STUDENT: The ion source of an implanter has been replaced, and the soft sensor that predicts sheet resistance from the tool signals may now be off by a constant. I would measure wafers until the running average settles. Why bring in a formula?

LECTURER: "Settles" sets no limit on the remaining error. Let us choose a limit v for the variance of the offset that is still unknown, and derive how many qualification wafers n reach it. All resistances are expressed in percent of the target sheet resistance. For wafer i define the residual

  y_i = (measured value) − (value predicted with the old offset).

The premises are these.

  P1. y_i = δ + e_i for i = 1, ..., n, with the same δ for every qualification wafer.
  P2. The offset shift δ is normal with mean 0 and variance T².
  P3. The wafer errors e_i are normal with mean 0 and variance s², independent of one another and of δ.
  P4. T² > 0 and s² > 0 are known before the first wafer is measured.

T and s are standard deviations. A positive δ means that the old prediction is too low, so the correction is added to it.

STUDENT: Mean zero in P2 looks too convenient. Suppose a new source shifts the offset upwards on average.

LECTURER: If that average is a known number μ, subtract μ from δ and from every y_i. The new quantities satisfy P1 to P3, and subtracting a constant changes no variance. At the end μ is added back to the estimate.

STUDENT: The old offset was itself an estimate. Your T² seems to forget its error.

LECTURER: It is included, because δ is the whole correction that the old setting needs after the replacement. Suppose the old setting was wrong by a normal amount with mean 0 and variance U², and the replacement adds an independent normal shift with mean 0 and variance M². The sum is normal with mean 0 and variance U² + M², and this sum is what we call T².

STUDENT: Fine. Now the wafers come in. What happens to T²?

LECTURER: We need the distribution of δ given the residuals. By Bayes' theorem its density is proportional to the prior density of δ times the density of the residuals given δ. Given δ, the residuals are independent by P3, so their joint density is a product of normal densities with mean δ and variance s². Multiplying exponentials adds their exponents:

  p(δ | y_1, ..., y_n) ∝ exp(−Q/2),
  Q = δ²/T² + Σ (y_i − δ)²/s².

The sum runs over the n wafers. Write ȳ for the mean of the residuals, so that Σ y_i = nȳ, and expand the squares:

  Q = δ² (1/T² + n/s²) − 2δ nȳ/s² + Σ y_i²/s².

Define V_n and m_n by

  1/V_n = 1/T² + n/s²,
  m_n = V_n nȳ/s².

Then the coefficient of δ² is 1/V_n and the coefficient of −2δ is m_n/V_n. Completing the square gives

  Q = (δ − m_n)²/V_n + K,
  K = Σ y_i²/s² − m_n²/V_n.

K does not contain δ, so it cancels when the density is normalised. What remains is a normal density with mean m_n and variance V_n. Putting the two fractions in 1/V_n over the common denominator T²s² and inverting gives

  V_n = T²s²/(s² + nT²),
  m_n = w_n ȳ, with w_n = nT²/(s² + nT²).

STUDENT: I object to V_n. It contains no residual at all. If my wafers scatter wildly, surely I know less about the offset than if they agree.

LECTURER: Look at where the scatter went. It sits in K, and K cancelled. That step used P4: with s² known, the scatter has nothing left to tell us about δ beyond what ȳ tells. If s² were unknown, the likelihood would carry the factor s^(−n) exp(−Σ(y_i − δ)²/(2s²)), and we would have to average over s with a prior for it. The scatter would then affect the weights of the different values of s, and it would no longer cancel.

STUDENT: So under P4 I can fix n before I measure anything.

LECTURER: Yes, because V_n depends on n, T² and s² alone.

STUDENT: But V_n is the variance of a belief. I will type one number into the controller as the correction. How wrong is that number?

LECTURER: Let g be any correction computed from the residuals, with a finite mean square. Split its error as

  δ − g = (δ − m_n) + (m_n − g).

Given the residuals, the second bracket is a fixed number and the first has mean zero and variance V_n. The cross term therefore vanishes on averaging, and

  E[(δ − g)² | y_1, ..., y_n] = V_n + (m_n − g)².

Now average over the residuals too. The mean squared error of g is V_n plus a term that cannot be negative, and choosing g = m_n makes that term zero. So V_n is the smallest mean squared error that any correction rule can reach under the premises, and m_n reaches it.

STUDENT: You relied on normal distributions throughout. I want a route that does not.

LECTURER: Then restrict the correction to a multiple of the average, g = wȳ, and use means and variances alone. With ē for the mean of the wafer errors, ȳ = δ + ē, so

  δ − wȳ = (1 − w)δ − wē.

The two terms are uncorrelated and have mean zero. The variance of ē is s²/n, since n uncorrelated errors contribute ns² to the variance of their sum and the division by n divides this by n². Hence for n ≥ 1

  J(w) = E[(δ − wȳ)²] = (1 − w)²T² + w²s²/n.

Let A = T² + s²/n. Collecting powers of w and completing the square,

  J(w) = A w² − 2T²w + T²
       = A (w − T²/A)² + T² − T⁴/A.

The square vanishes at w = T²/A, which equals nT²/(s² + nT²) = w_n. The minimum is

  T² − T⁴/A = T²(A − T²)/A = T²(s²/n)/(T² + s²/n) = T²s²/(s² + nT²).

This is V_n again. For corrections of the form wȳ the result needs zero means, the variances T² and s², and zero correlations, but no normal shape.

STUDENT: I would still use w = 1, the plain average. Your w_n is below 1, so for a given shift your correction falls short on average. That is a bias, and you are selling it as optimal.

LECTURER: The bias is real, so let us compute its price. Hold δ fixed and average over the wafer errors. The mean of w_nȳ is w_nδ, so the mean error δ − w_nȳ is (1 − w_n)δ. Adding the variance of w_nȳ gives the mean squared error at fixed δ:

  C(δ) = (1 − w_n)²δ² + w_n² s²/n.

The plain average has mean squared error s²/n for every δ. Shrinking loses when C(δ) > s²/n, that is, when

  (1 − w_n)²δ² > (1 − w_n²)s²/n.

Divide by (1 − w_n)², which is positive, and use 1 − w_n² = (1 − w_n)(1 + w_n):

  δ² > [(1 + w_n)/(1 − w_n)] s²/n.

From the formula for w_n, 1 + w_n = (s² + 2nT²)/(s² + nT²) and 1 − w_n = s²/(s² + nT²). Their ratio is (s² + 2nT²)/s², so the condition becomes

  δ² > 2T² + s²/n.

STUDENT: So I am right for large shifts.

LECTURER: For shifts beyond that boundary, yes. But δ is unknown when n is planned, and P2 says how to weight its possible values. Averaging C(δ) over δ replaces δ² by T² and returns J(w_n) = V_n. For the plain average the corresponding value is s²/n. Since 1/V_n = n/s² + 1/T² is larger than n/s², V_n is smaller than s²/n. The comparison averaged over maintenance events with variance T² therefore favours m_n.

STUDENT: On the tool the wafers arrive one at a time. Must I wait for all n before correcting?

LECTURER: No. The definition of V_n gives, for one more wafer,

  1/V_(n+1) = 1/V_n + 1/s², with V_0 = T².

The definition of m_n says m_n/V_n = Σ y_i/s², so one more residual adds one more term:

  m_(n+1)/V_(n+1) = m_n/V_n + y_(n+1)/s².

Multiply by V_(n+1). From the first relation, V_(n+1) = V_n s²/(V_n + s²). With the gain G_n = V_n/(V_n + s²), this means V_(n+1)/s² = G_n and V_(n+1)/V_n = 1 − G_n. Hence

  m_(n+1) = m_n + G_n (y_(n+1) − m_n), with m_0 = 0.

The residuals y_i are still taken against the old offset. If the controller has already added m_n to its prediction, the new difference between measurement and prediction is y_(n+1) − m_n, which is the bracket in the update.

STUDENT: Does each wafer help equally?

LECTURER: The precision 1/V_n rises by the same 1/s² each time, but the variance does not fall by equal amounts. Subtracting,

  V_n − V_(n+1) = V_n²/(V_n + s²).

The function x²/(x + s²) increases with x for x > 0, because its derivative is x(x + 2s²)/(x + s²)². V_n decreases with n, so each further wafer removes less variance than the one before.

STUDENT: Then give me the stopping number.

LECTURER: We require V_n ≤ v with 0 < v < T². Both sides are positive, so taking reciprocals reverses the inequality:

  1/T² + n/s² ≥ 1/v.

Subtract 1/T² and multiply by the positive number s²:

  n ≥ s² (1/v − 1/T²).

Each step can be reversed, so the condition is necessary as well as sufficient. The right side is positive because v < T². Since n counts wafers, the smallest admissible number is the right side rounded up to an integer:

  n_min = ⌈s² (1/v − 1/T²)⌉.

STUDENT: And if my target is looser than T²?

LECTURER: If v ≥ T², then V_0 = T² already meets it and n_min = 0. At the other end, V_n is positive for every finite n, so the target v = 0 cannot be reached.

STUDENT: The term with T² annoys me. What does prior knowledge buy me in wafers?

LECTURER: Divide numerator and denominator of V_n by T²:

  V_n = s²/(n + n_0), with n_0 = s²/T².

The prior acts like n_0 extra wafers, where n_0 need not be an integer. The plain average needs s²/n ≤ v, hence n ≥ s²/v. The prior lowers this threshold by n_0. As T grows without limit, n_0 goes to zero and the two thresholds coincide.

STUDENT: Suppose I reach v. Will the next measured wafer agree with the corrected prediction to within a variance v?

LECTURER: That is a different quantity. The next difference is

  y_(n+1) − m_n = (δ − m_n) + e_(n+1).

The new error e_(n+1) is independent of δ and of the earlier residuals, so the variances add to V_n + s². Relearning the offset reduces the first term and leaves the second unchanged. A limit on this difference that lies at or below s² cannot be met by any finite n, so v must be stated as a limit on the offset variance.

STUDENT: My last attack is on P3. All wafers go to the same gauge. If the gauge has a calibration error, the errors are not independent.

LECTURER: Then replace P1 by y_i = δ + b + e_i, where b is a gauge error common to all wafers, normal with mean 0 and variance c², and independent of δ and of every e_i. The average is

  ȳ = δ + (b + ē),

and its error b + ē has variance B_n = c² + s²/n. The deviations y_i − ȳ equal e_i − ē, so δ and b drop out of them. They are also uncorrelated with ē, because the covariance of e_i with ē is s²/n, which equals the variance of ē. All these quantities are jointly normal, so zero correlation means independence. The deviations therefore carry no information on δ, and ȳ carries all of it.

One normal reading ȳ with error variance B_n gives, by the earlier calculation with a single reading and s² replaced by B_n,

  variance of δ after n wafers = T²B_n/(T² + B_n).

Let D = 1/v − 1/T². The target requires 1/T² + 1/B_n ≥ 1/v, hence B_n ≤ 1/D, which is

  s²/n ≤ 1/D − c².

If c² < 1/D, this gives n ≥ s²/(1/D − c²). If c² ≥ 1/D, the right side is zero or negative while the left side is positive, and no finite n suffices. For c = 0 we recover n ≥ s²D, the earlier result.

STUDENT: So independence is what lets extra wafers reach any positive target. I accept the formula with P1 to P4. Now put numbers on the implanter.

LECTURER: Take a model implanter whose gauge has no common error, so c = 0. Assume a standard deviation T = 2.0 percent for the offset shift after a source replacement and s = 0.8 percent for the error of one wafer. We require the remaining offset standard deviation √v to be at most 0.3 percent. The two parts of the threshold are

  s²/v = 7.11,
  s²/T² = 0.160.

Their difference is s²(1/v − 1/T²) = 6.95, so rounding up gives

  n_min = 7 wafers.

STUDENT: Check that one fewer would fail.

LECTURER: After 6 wafers the offset standard deviation is 0.322 percent, above the limit. After 7 wafers it is 0.299 percent, below the limit. The plain average would need 8 wafers.

The variance T²B_n/(T² + B_n), derived for a gauge error common to all wafers, shows how this count depends on c = 0. Its square root is plotted against n for three values of c, with T = 2.0 percent and s = 0.8 percent held fixed and n drawn as continuous. The curve for c = s/4 reaches the limit of 0.3 percent later than the one for c = 0, while the curve for c = s/2 levels off above it, because there c² > 1/D.

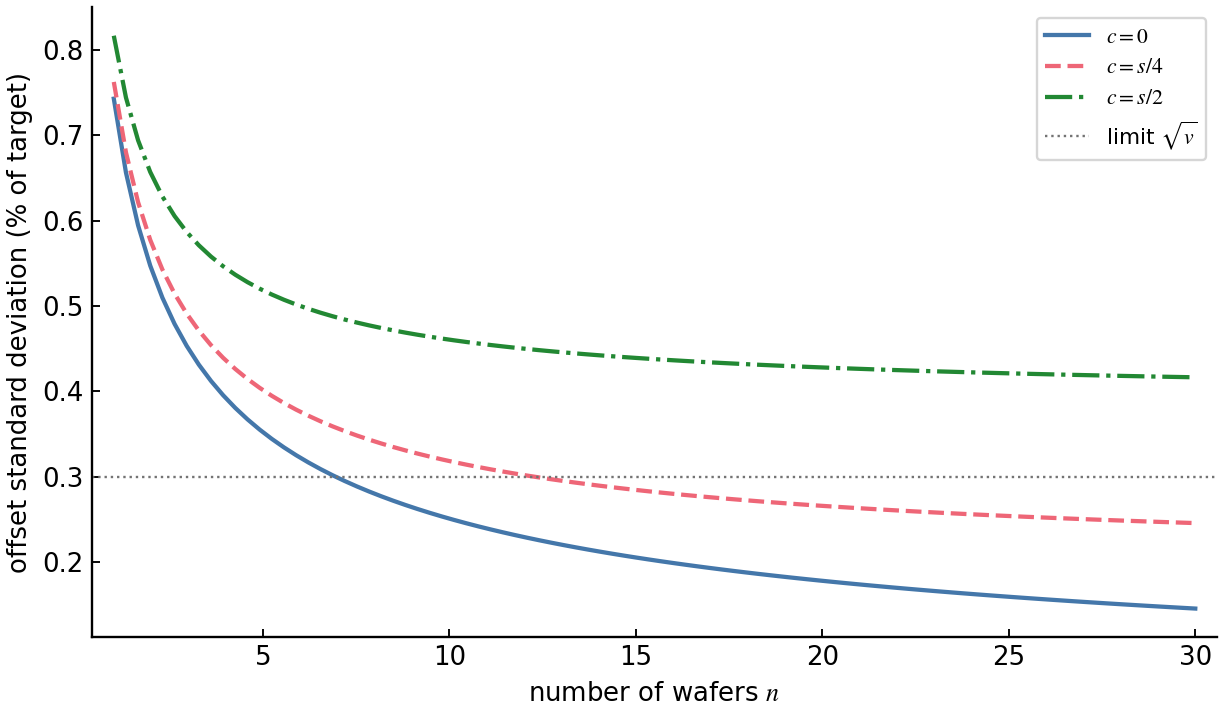

STUDENT: And which correction do I enter?

LECTURER: Let the made-up residuals be 1.9, 0.6, 1.5, 2.3, 0.9, 1.2 and 2.1 percent. Their mean is ȳ = 1.50 percent and the weight is w_n = 0.978. The correction is m_n = w_nȳ = 1.47 percent of the target sheet resistance, added to the old prediction, with a remaining offset standard deviation of 0.299 percent.